Small doping ripples and the Debye length: six problems from an office hour

LECTURER: Take n-type silicon whose donor density varies along one axis, N(x) = N₀ + δN(x), with every donor ionised and the hole density left out of the charge. The electron density is n(x) = N₀ + δn(x). I write q for the positive elementary charge, ε for the permittivity of the crystal, T for the temperature and k_B for the Boltzmann constant. A wavenumber k is angular, so a period λ has k = 2π/λ.

STUDENT: A capacitance profile is supposed to give me N(x). Why carry a second density along?

LECTURER: Because the first problem ends with n, and the others ask how n differs from N.

PROBLEM 1. What the capacitance reads

LECTURER: A reverse-biased Schottky contact depletes the crystal down to a depth W. Let C be the differential capacitance per unit area and V the size of the reverse bias. We adopt a readout model with a sharp edge: above W there are no electrons, and below W the electron density keeps the value n(x) that it has in the crystal without the contact. Find n(W) from C and V.

Solution.

STUDENT: The depleted layer contains bare donors. If the edge moves by dW, the new charge is qN(W)dW.

LECTURER: The donors in that slice were there before the edge moved. What changes is that the electrons leave, so the charge per area changes by

dQ = q n(W) dW.

STUDENT: And if the slice was neutral beforehand?

LECTURER: Then n = N there and your formula agrees with mine. Where the slice was not neutral, the electron count decides. Next, the charge dQ at depth W and its opposite on the contact form a plate capacitor, which gives

dV = W dQ/ε, so C = dQ/dV = ε/W.

Since 1/C² = W²/ε², differentiation gives

d(1/C²)/dV = (2W/ε²)(dW/dV) = (2W/ε²) · C/(q n) = 2/(q ε n).

Solved for the density:

n(W) = 2 / [q ε d(1/C²)/dV], at depth W = ε/C.

STUDENT: So within this model the profile is an electron profile.

LECTURER: Yes, and each later statement about a "reading" rests on this model.

PROBLEM 2. The screening equation

LECTURER: The crystal is in equilibrium, without the contact, and its electrons obey Boltzmann statistics. Find the equation that ties δn to δN when the variation is small.

Solution.

STUDENT: I would say δn = δN and go home. Electrons are mobile, so they neutralise the donors.

LECTURER: Test that against Poisson's equation. Let ψ be the electrostatic potential, with its zero where n = N₀. A constant Fermi level gives

n = N₀ exp(qψ/k_BT),

and Poisson's equation reads

ψ″ = −(q/ε)(N − n).

If n = N held everywhere, the first line would give ψ = (k_BT/q) ln(N/N₀), and the second would demand ψ″ = 0. Both hold together if ln N is a straight line in x. A ripple is not of that form.

STUDENT: So a ripple in the doping needs some net charge.

LECTURER: It does, because the potential that holds the electrons in place has curvature. Now assume |qψ| ≪ k_BT and keep the first order:

n ≈ N₀(1 + qψ/k_BT), so ψ = (k_BT/q) δn/N₀.

Put this into Poisson's equation:

(k_BT/(qN₀)) δn″ = −(q/ε)(δN − δn).

Multiply by ε/q and define the Debye length of the background,

L_D = √(ε k_BT/(q²N₀)).

The result is

δn − L_D² δn″ = δN.

STUDENT: You linearised in ψ, but I know the doping and not the potential.

LECTURER: To first order qψ/k_BT equals δn/N₀, so the condition is |δn| ≪ N₀. Problem 6 works out what happens to a ripple when that condition is relaxed.

PROBLEM 3. One ripple

LECTURER: The doping ripple is δN = A cos kx in an unbounded crystal. Find δn.

Solution.

LECTURER: Try δn = B cos kx. Two derivatives bring down −k², and the screening equation becomes

B(1 + k²L_D²) = A.

STUDENT: The equation is of second order. You have dropped the homogeneous solutions.

LECTURER: Those are exp(x/L_D) and exp(−x/L_D). Each grows without bound on one side of the crystal, and so does every nonzero combination of them. A bounded δn therefore contains neither, and

B/A = 1/(1 + k²L_D²).

Because the equation is linear, the same factor applies to each Fourier component:

δn(k) = δN(k)/(1 + k²L_D²).

The factor is real and positive, so the electron crests sit on the donor crests.

STUDENT: Then the Debye length is a cut-off. Periods shorter than L_D vanish from the profile.

LECTURER: Put λ = L_D into the formula. Then kL_D = 2π, and the fraction 0.0247 of the amplitude survives. That is small, but it is not zero, and no finite k makes it zero. The half-amplitude point is at kL_D = 1, which is the period λ = 2πL_D.

STUDENT: That is more than six Debye lengths. I would have guessed one.

LECTURER: The guess treats k as 1/λ. With k = 2π/λ, a ripple with a period of six Debye lengths has already lost more than half its amplitude.

The step from B(1 + k²L_D²) = A to the surviving fraction B/A is drawn here for small ripples, against the period λ in units of L_D. The fraction rises gradually with the period, from a small remainder at λ = L_D through one half at λ = 2πL_D towards one, with no sharp cut-off.

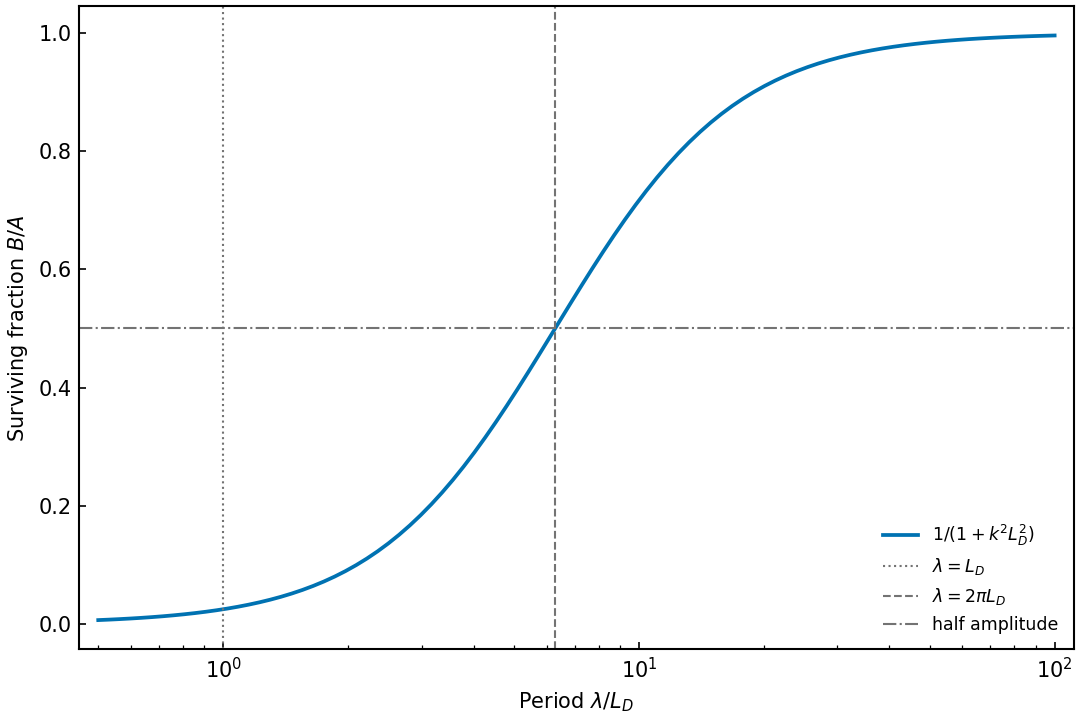

PROBLEM 4. The blurring function

LECTURER: Write the result of Problem 3 as an average over positions: find the function G for which δn(x) = ∫ G(x − s) δN(s) ds, with s running over the whole axis.

Solution.

LECTURER: G is the response to a unit sheet of donors at x = 0. Away from the sheet G = L_D² G″, and G must stay bounded on both sides. By symmetry

G(x) = g exp(−|x|/L_D).

Integrating the screening equation across the sheet gives −L_D² [G′] = 1, where [G′] is the jump of the slope. The slope goes from g/L_D to −g/L_D, so [G′] = −2g/L_D and g = 1/(2L_D). Hence

G(x) = exp(−|x|/L_D)/(2L_D).

STUDENT: A sheet is infinitely dense. You can't call that a small variation.

LECTURER: The sheet is a device for solving a linear equation. The smallness is required of the δn that results after the sheets are added up with weights δN(s) ds. As a check, let G act on cos kx. The odd part of the integrand drops out, and what multiplies cos kx is

∫ G(t) cos kt dt = (1/L_D) ∫₀^∞ exp(−t/L_D) cos kt dt = 1/(1 + k²L_D²).

That is the factor of Problem 3.

STUDENT: And does the blur lose any dopant?

LECTURER: Set k = 0 in that line: G integrates to one. A layer with a finite excess dose of donors therefore shows the same excess dose of electrons, spread over more depth.

PROBLEM 5. A small step

LECTURER: The doping rises abruptly by a small amount Δ at x = 0, so δN = 0 for x < 0 and δN = Δ for x > 0. Find the distance over which δn climbs from one tenth to nine tenths of Δ.

Solution.

LECTURER: For x < 0 all the extra donors lie to the right, at distances s − x:

δn/Δ = ∫₀^∞ exp(−(s − x)/L_D)/(2L_D) ds = ½ exp(x/L_D).

For x > 0 the missing half-space lies to the left, and the same integral is subtracted from one:

δn/Δ = 1 − ½ exp(−x/L_D).

One tenth is reached where exp(x/L_D) = 1/5, at x = −L_D ln 5. Nine tenths is reached where exp(−x/L_D) = 1/5, at x = +L_D ln 5. The ten-to-ninety-percent width is

w = 2 ln 5 · L_D = 3.22 L_D.

STUDENT: I get something else. The slope at the centre is Δ/(2L_D), so the step is 2L_D wide.

LECTURER: Your slope is right, and your width is a different definition: the distance in which the central tangent would climb the full height. The curve bends away from that tangent on both sides, which is why the ten-to-ninety distance comes out longer.

STUDENT: Can I use w as the shortest period I can see?

LECTURER: Work out what a ripple with λ = w retains. There kL_D = π/ln 5, and the surviving fraction is 1/(1 + (π/ln 5)²) = 0.208. Whether that is visible depends on the amplitude and on the error of the reading, so w measures the blur and does not by itself fix a threshold.

PROBLEM 6. Striations in Czochralski silicon

LECTURER: Model the growth striations of a Czochralski crystal as plane sinusoidal layers stacked along the growth axis. The wafer is cut perpendicular to that axis, so depth below the contact is x. The background is an assumed N₀ = 10¹⁴ cm⁻³ at 300 K. The static dielectric constant of silicon is 11.7 (compiled value, 300 K, Ioffe Institute).

(a) The doping ripple has an assumed period of 5000 nm and an assumed relative amplitude A/N₀ = 0.05. What amplitude does the profile show?

(b) In a second region of the same model wafer a made-up reading is a sinusoid of period 2000 nm and relative amplitude b = 0.2. What doping ripple lies behind it, first by the linear formula and then without linearising?

Solution of (a).

LECTURER: The Debye length is L_D = 409 nm. A small abrupt step would appear 1320 nm wide, and the half-amplitude period is 2πL_D = 2570 nm.

STUDENT: The striation period is longer than both. So I read the true amplitude.

LECTURER: Use the factor. Here kL_D = 0.514, so B/A = 0.791, and the profile shows a relative amplitude of 0.0396 where the doping has 0.05.

STUDENT: Would a more heavily doped crystal help?

LECTURER: L_D falls as 1/√N₀. With four times the background L_D halves, k²L_D² drops to a quarter, and the factor rises to 0.938 at the same period.

Solution of (b).

STUDENT: This one I can do. I divide by the factor, which means multiplying the reading by 1 + k²L_D².

LECTURER: Do it. For this period kL_D = 1.28.

STUDENT: That gives a relative doping amplitude of 0.530. So the blur is no limit at all, because I can undo it.

LECTURER: You multiply the error along with the signal. If the amplitude b is uncertain by a made-up 0.01, the doping amplitude is uncertain by 0.0265. The multiplier grows as k² once kL_D is large, and that growth is the resolution limit in this problem.

STUDENT: Also, b = 0.2 is hardly "much smaller than one". Why should I trust a linear formula?

LECTURER: You needn't, because going from n back to N requires no linearisation. Boltzmann's relation gives ψ = (k_BT/q) ln(n/N₀), and Poisson's equation then gives

N = n − N₀L_D² (ln(n/N₀))″.

Insert n = N₀(1 + b cos kx). At a crest or a trough n′ = 0, so (ln n)″ = n″/n. This equals −bk²/(1 + b) at the crest and +bk²/(1 − b) at the trough. Therefore

crest: N/N₀ = 1 + b + k²L_D² b/(1 + b),
trough: N/N₀ = 1 − b − k²L_D² b/(1 − b).

Half the difference is

b [1 + k²L_D²/(1 − b²)].

STUDENT: So the bracket has b² in it, and no term linear in b.

LECTURER: Yes. Expand N/N₀ in powers of b: the term in b² is −k²L_D²b² at the crest and at the trough alike, so it cancels when you subtract, and the bracket is the half-difference divided by b. The number is 0.544, against 0.530 from the linear formula, which therefore falls short by 2.5 percent.

STUDENT: And is the trough still a possible doping?

LECTURER: It comes to N/N₀ = 0.388, which is positive.

STUDENT: Then the doping ripple isn't a pure sinusoid.

LECTURER: It is not. The rise at the crest is 0.475 N₀ and the drop at the trough is 0.612 N₀, while the reading moves by 0.2 N₀ both ways. The mean is untouched, since the added term is the derivative of a periodic function and integrates to zero over a period.

STUDENT: Let me put it together. The model profile shows electrons. For small ripples they follow the donors with the factor 1/(1 + k²L_D²), which is the same as blurring with exp(−|x|/L_D)/(2L_D), and a small step comes out 2 ln 5 · L_D wide.

LECTURER: And for the striations, the period compared with 2πL_D tells you whether more or less than half of a small ripple survives.